# The Arrhenius law of temperature-dependent lifetime spectroscopy

**Premises for all problems.** A homogeneous, non-degenerate n-type semiconductor has a net ionised donor density $N$ that does not depend on the temperature $T$. Electron–hole pairs are generated uniformly and steadily. They recombine through one kind of centre, of density $N_t$, and through no other channel. The centre has one level $E_t$ and two charge states of equal statistical weight, neutral when empty and negative when filled. Its depths from the two band edges are

$$\Delta E_c=E_c-E_t,\qquad \Delta E_v=E_t-E_v,\qquad \Delta E_c+\Delta E_v=E_g .$$

The electron and hole densities are $n$ and $p$, and the filled fraction of the centres is $f$. Their equilibrium values are $n_0$, $p_0$ and $f_0$. The effective densities of states of the bands are $N_c$ and $N_v$, and $k$ is Boltzmann's constant.

## Problem 1. Emission and the steady recombination rate

The capture coefficients are $c_n=\sigma_nv_n$ and $c_p=\sigma_pv_p$, where $\sigma$ is a cross section and $v$ a thermal velocity. These coefficients and the emission rates $e_n$ and $e_p$ are taken to keep their equilibrium values under generation.

(a) Find $e_n$ and $e_p$ from detailed balance.

(b) Find the steady recombination rate $U$.

**Solution.**

(a) An empty centre can capture an electron or emit a hole. A filled centre can emit an electron or capture a hole. The net capture rates per volume are therefore

$$R_n=N_t\,[c_nn(1-f)-e_nf],\qquad R_p=N_t\,[c_ppf-e_p(1-f)].$$

Both vanish in equilibrium. With the Fermi level $E_F$,

$$n_0=N_ce^{-(E_c-E_F)/kT},\qquad p_0=N_ve^{-(E_F-E_v)/kT},\qquad \frac{1-f_0}{f_0}=e^{(E_t-E_F)/kT}.$$

The Fermi level cancels from $e_n=c_nn_0(1-f_0)/f_0$ and from $e_p=c_pp_0f_0/(1-f_0)$. This leaves $e_n=c_nn_1$ and $e_p=c_pp_1$, with

$$n_1=N_ce^{-\Delta E_c/kT},\qquad p_1=N_ve^{-\Delta E_v/kT}. \tag{1}$$

It follows that $n_1p_1=n_0p_0=N_cN_ve^{-E_g/kT}$ and that $f_0=n_0/(n_0+n_1)$.

(b) A steady occupation requires $R_n=R_p=U$. Solving for $f$ gives

$$f=\frac{c_nn+c_pp_1}{D},\qquad D=c_n(n+n_1)+c_p(p+p_1). \tag{2}$$

Insertion into $R_n$ gives $U=N_tc_nc_p(np-n_1p_1)/D$. Define the capture times $\tau_{n0}=1/(N_tc_n)$ and $\tau_{p0}=1/(N_tc_p)$. The result is the Shockley–Read–Hall rate

$$U=\frac{np-n_0p_0}{\tau_{p0}(n+n_1)+\tau_{n0}(p+p_1)}. \tag{3}$$

## Problem 2. The low-injection lifetime

Let $n=n_0+\Delta n$ and $p=p_0+\Delta p$ with positive excess densities, and put $\kappa=c_p/c_n=\tau_{n0}/\tau_{p0}$.

(a) Find a sufficient condition for setting $\Delta p=\Delta n$.

(b) Find the lifetime $\tau=\Delta n/U$ at low injection in extrinsic material.

**Solution.**

(a) Charge neutrality reads $n+N_tf=p+N$. Subtracting its equilibrium form gives $\Delta p-\Delta n=N_t(f-f_0)$. Equation (2) and the equilibrium balances give

$$f-f_0=\frac{c_n(1-f_0)\Delta n-c_pf_0\Delta p}{D}.$$

Since $D\ge c_nn_0$ and $0\le f_0\le1$,

$$|\Delta p-\Delta n|\le(1+\kappa)\frac{N_t}{n_0}\max(\Delta n,\Delta p).$$

The two excess densities may thus be equated when $(1+\kappa)N_t\ll n_0$.

(b) With equal excess densities, $np-n_0p_0=\Delta n\,(n_0+p_0+\Delta n)$, and (3) yields

$$\tau=\tau_{p0}\,\frac{n_0+n_1+\Delta n+\kappa\,(p_0+p_1+\Delta n)}{n_0+p_0+\Delta n}.$$

Neutrality fixes $n_0=N+p_0-N_tf_0$. We now require dilute centres, extrinsic material and low injection, in the combined form

$$(1+\kappa)\max(N_t,\,p_0,\,\Delta n)\ll N. \tag{4}$$

Then $n_0$ may be replaced by $N$, and the terms in $p_0$ and $\Delta n$ may be dropped beside $N$. Condition (4) allows either $n_1$ or $\kappa p_1$ to exceed $N$, so both terms are kept:

$$\tau=\tau_{p0}+\tau_{p0}\frac{n_1}{N}+\tau_{n0}\frac{p_1}{N}. \tag{5}$$

The first term is the hole capture time. The second is the electron emission term, containing $n_1=e_n/c_n$, and the third is the hole emission term, containing $p_1=e_p/c_p$.

## Problem 3. The Arrhenius law

Take the cross sections, $N_t$ and the level depths to be independent of temperature. Take parabolic bands with constant masses, so that $N_c,N_v\propto T^{3/2}$ and $v_n,v_p\propto T^{1/2}$. Find $\tau(T)$ when one emission term dominates (5), and state when each term does so.

**Solution.**

Let $T_0$ be a reference temperature. Both capture times vary as $T^{-1/2}$, so $\kappa$ is constant. Each emission term contains one capture time and one density of states, and hence the power $T^{-1/2}\,T^{3/2}=T$. Equations (1) and (5) give

$$\tau(T)=\tau_{p0}(T_0)\sqrt{\frac{T_0}{T}}+A_c\,T\,e^{-\Delta E_c/kT}+A_v\,T\,e^{-\Delta E_v/kT}, \tag{6}$$

with the constants

$$A_c=\frac{\tau_{p0}(T_0)\,N_c(T_0)}{N\,T_0},\qquad A_v=\frac{\tau_{n0}(T_0)\,N_v(T_0)}{N\,T_0}.$$

The ratio of the third term to the second is

$$r=\kappa\,\frac{N_v}{N_c}\,e^{-(\Delta E_v-\Delta E_c)/kT}.$$

Electron emission dominates when $n_1\gg N$ and $r\ll1$. Hole emission dominates when $\kappa p_1\gg N$ and $r\gg1$. In either case one term of (6) remains:

$$\boxed{\frac{\tau}{T}=A\,e^{-\Delta E/kT}} \tag{7}$$

Here $(A,\Delta E)$ stands for $(A_c,\Delta E_c)$ in the first case and for $(A_v,\Delta E_v)$ in the second.

A plot of $\ln(\tau/T)$ against $1/kT$ is then a straight line of slope $-\Delta E$. The density of centres, the cross section and the doping enter the intercept and leave the slope unchanged. A level at a given distance below $E_c$ and a level at the same distance above $E_v$ give the same slope, so the slope by itself does not identify the band edge.

## Problem 4. Reading the slope

Let $r\ll1$, so that the third term of (6) is dropped, and put $x=n_1/N$.

(a) Find the temperature $T_x$ at which the two remaining terms are equal.

(b) Find the local activation energy $E_{\rm app}=-d\ln(\tau/T)/d(1/kT)$ for any $x$.

(c) Find a plot that is straight for any $x$.

(d) For this part, let $\Delta E_c=\Delta E_0-\gamma T$ and $\sigma_p\propto e^{-E_\sigma/kT}$, with constants $\Delta E_0$, $\gamma$ and $E_\sigma$. What does the slope of the emission term measure?

**Solution.**

(a) The lifetime is

$$\tau=\tau_{p0}(1+x),\qquad x=\frac{N_c(T_0)}{N}\left(\frac{T}{T_0}\right)^{3/2}e^{-\Delta E_c/kT}. \tag{8}$$

Since $f_0=1/(1+x)$, this is $\tau=1/(c_pN_tf_0)$. Electron emission lengthens the lifetime by reducing the number of filled centres that can capture a hole.

The ratio $x$ rises monotonically with $T$, so $x=1$ has one solution. Put $y=2\Delta E_c/(3kT)$ and raise the equation $x=1$ to the power $2/3$. This gives

$$ye^{y}=z,\qquad z=\frac{2\Delta E_c}{3kT_0}\left[\frac{N_c(T_0)}{N}\right]^{2/3}.$$

With the principal branch $W$ of the Lambert function, defined by $We^W=z$,

$$T_x=\frac{2\Delta E_c}{3k\,W(z)}. \tag{9}$$

Because $W$ increases with $z$, heavier doping raises $T_x$.

(b) Use $-d/d(1/kT)=kT^2\,d/dT$. From (8), $\tau/T\propto T^{-3/2}(1+x)$ and $kT^2\,d\ln x/dT=\Delta E_c+\tfrac32kT$. Therefore

$$E_{\rm app}=-\tfrac32kT+\frac{x}{1+x}\left(\Delta E_c+\tfrac32kT\right)=\Delta E_c-\frac{\Delta E_c+\tfrac32kT}{1+x}. \tag{10}$$

The local activation energy lies below the depth and approaches it for large $x$. At $T_x$ it equals $\tfrac12\Delta E_c-\tfrac34kT_x$, which is less than half the depth. Its relative shortfall is at most $\varepsilon$ when

$$1+x\ge\frac1\varepsilon\left(1+\frac{3kT}{2\Delta E_c}\right). \tag{11}$$

(c) Choose $T_0$ so that $x(T_0)\ll1$, which makes $\tau(T_0)$ a reading of $\tau_{p0}(T_0)$. Subtracting the capture term from (6) leaves

$$\frac{\tau(T)-\tau_{p0}(T_0)\sqrt{T_0/T}}{T}=A_c\,e^{-\Delta E_c/kT}. \tag{12}$$

The logarithm of the left side is linear in $1/kT$ for any $x$.

(d) Now $n_1\propto T^{3/2}e^{\gamma/k}e^{-\Delta E_0/kT}$ and $\tau_{p0}\propto T^{-1/2}e^{E_\sigma/kT}$. The emission term divided by $T$ is proportional to $e^{-(\Delta E_0-E_\sigma)/kT}$. The slope measures $\Delta E_0-E_\sigma$, the depth extrapolated linearly to zero temperature minus the hole capture barrier. The coefficient $\gamma$ goes into the intercept.

## Problem 5. A model of the Z₁/₂ level in n-type 4H-SiC

Represent the Z₁/₂ carbon-vacancy level in n-type 4H silicon carbide by the single two-state centre of Problems 1 to 3, with constant cross sections, depth and gap. All parameters in the table are assumed, so the results are those of the model. The reference temperature is $T_0=$ 300 K.

| Parameter | Assumed value |
|---|---|
| Gap $E_g$ | 3.2 eV |
| Depth $\Delta E_c$ | 0.65 eV |
| Net ionised doping $N$ | 2 × 10¹⁴ cm⁻³ |
| Density of centres $N_t$ | 10¹² cm⁻³ |
| $N_c(T_0)$ | 2 × 10¹⁹ cm⁻³ |
| $N_v(T_0)$ | 3 × 10¹⁹ cm⁻³ |
| $\sigma_n$ | 2 × 10⁻¹⁴ cm² |
| $\sigma_p$ | 2 × 10⁻¹⁴ cm² |
| $v_n(T_0)$ | 2 × 10⁷ cm/s |
| $v_p(T_0)$ | 10⁷ cm/s |

Work in the limit $\Delta n\to0$, between $T_0$ and 1000 K.

(a) Check the premises and identify the dominant emission term.

(b) Tabulate the lifetime and the local activation energy.

(c) Find $T_x$, and the temperature at which $E_{\rm app}$ comes within 2 % of the depth.

(d) Extract the depth from the lifetimes at 600 K and 700 K, and from those at 900 K and 1000 K.

**Solution.**

(a) The ratio $N/N_c$ is 1.0 × 10⁻⁵ at $T_0$ and falls on heating, so the electrons are non-degenerate. With $\kappa=$ 0.50, the trap condition in (4) is met: $(1+\kappa)N_t/N=$ 0.0075.

The hole density $p_0=N_cN_ve^{-E_g/kT}/N$ rises with temperature. So does $r$, because $\Delta E_v=$ 2.55 eV exceeds $\Delta E_c$. It is therefore sufficient to check both at 1000 K, where $(1+\kappa)p_0/N=$ 6.2 × 10⁻⁵ and $r=$ 2.0 × 10⁻¹⁰. Both are far below one. The model stays extrinsic, electron emission outweighs hole emission, and (8) applies.

(b) The hole capture time at $T_0$ is $1/(N_t\sigma_pv_p)=$ 5 µs. Equations (8) and (10) give:

| $T$ (K) | $x$ | $\tau_{p0}$ (µs) | $\tau$ (µs) | $E_{\rm app}$ (eV) |
|---|---|---|---|---|
| 300 | 1.20 × 10⁻⁶ | 5 | 5.00 | -0.039 |
| 500 | 0.0604 | 3.87 | 4.11 | -0.024 |
| 600 | 0.981 | 3.54 | 7.00 | 0.283 |
| 700 | 7.45 | 3.27 | 27.7 | 0.562 |
| 800 | 35.0 | 3.06 | 110 | 0.629 |
| 900 | 119 | 2.89 | 347 | 0.644 |
| 1000 | 322 | 2.74 | 886 | 0.648 |

The lifetime first falls as the thermal velocity grows. It then rises as emission empties the centres.

(c) Equation (9) gives $T_x=$ 601 K. Solving (11) as an equality, with $\varepsilon=$ 2 %, gives 838 K, where $x=$ 57.3.

(d) Two temperatures $T_a<T_b$ define the activation energy

$$E_{ab}=\frac{k}{1/T_a-1/T_b}\,\ln\frac{\tau(T_b)/T_b}{\tau(T_a)/T_a}.$$

The pair 600 K and 700 K gives 0.441 eV, which is 32 % below the assumed depth. This pair lies near $T_x$, where the condition $n_1\gg N$ of (7) is not met. Subtracting the capture term as in (12), with $\tau(T_0)$ used for $\tau_{p0}(T_0)$, turns the same two lifetimes into 0.650 eV.

The pair 900 K and 1000 K gives 0.646 eV without any subtraction, which is 0.63 % below the assumed depth. Between these two temperatures the model follows the Arrhenius law

$$\frac{\tau}{T}=A_c\,e^{-\Delta E_c/kT},$$

with $A_c=$ 0.00167 s/K and the depth $\Delta E_c=$ 0.65 eV measured from the conduction band edge. The omitted capture term is the fraction $1/(1+x)$ of the lifetime, at most 0.83 % in this interval.

Reading the depth from a slope, as in part (d), amounts to following $\tau/T$ on a logarithmic scale against $1/kT$, plotted here for the assumed parameters from 1000 K on the left to 500 K on the right. At high temperature the full lifetime (8) merges with the straight Arrhenius line, whose slope gives $\Delta E_c=$ 0.65 eV. Near $T_x=$ 601 K, where that line crosses the capture term, the curve flattens, so a slope taken there underestimates the depth.

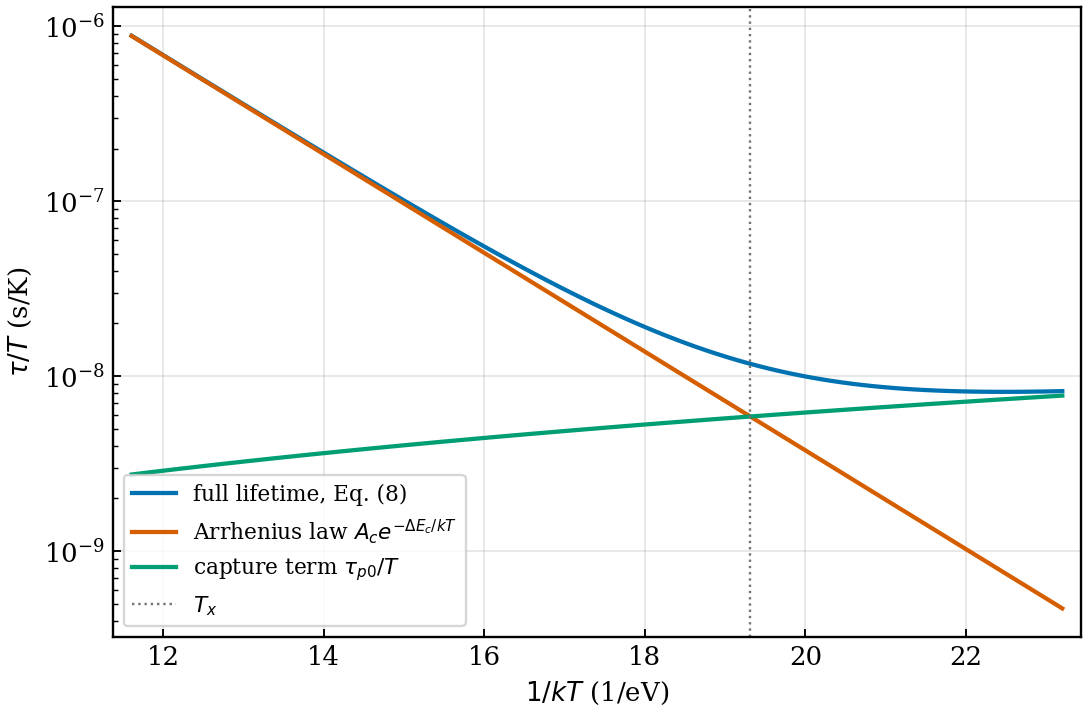

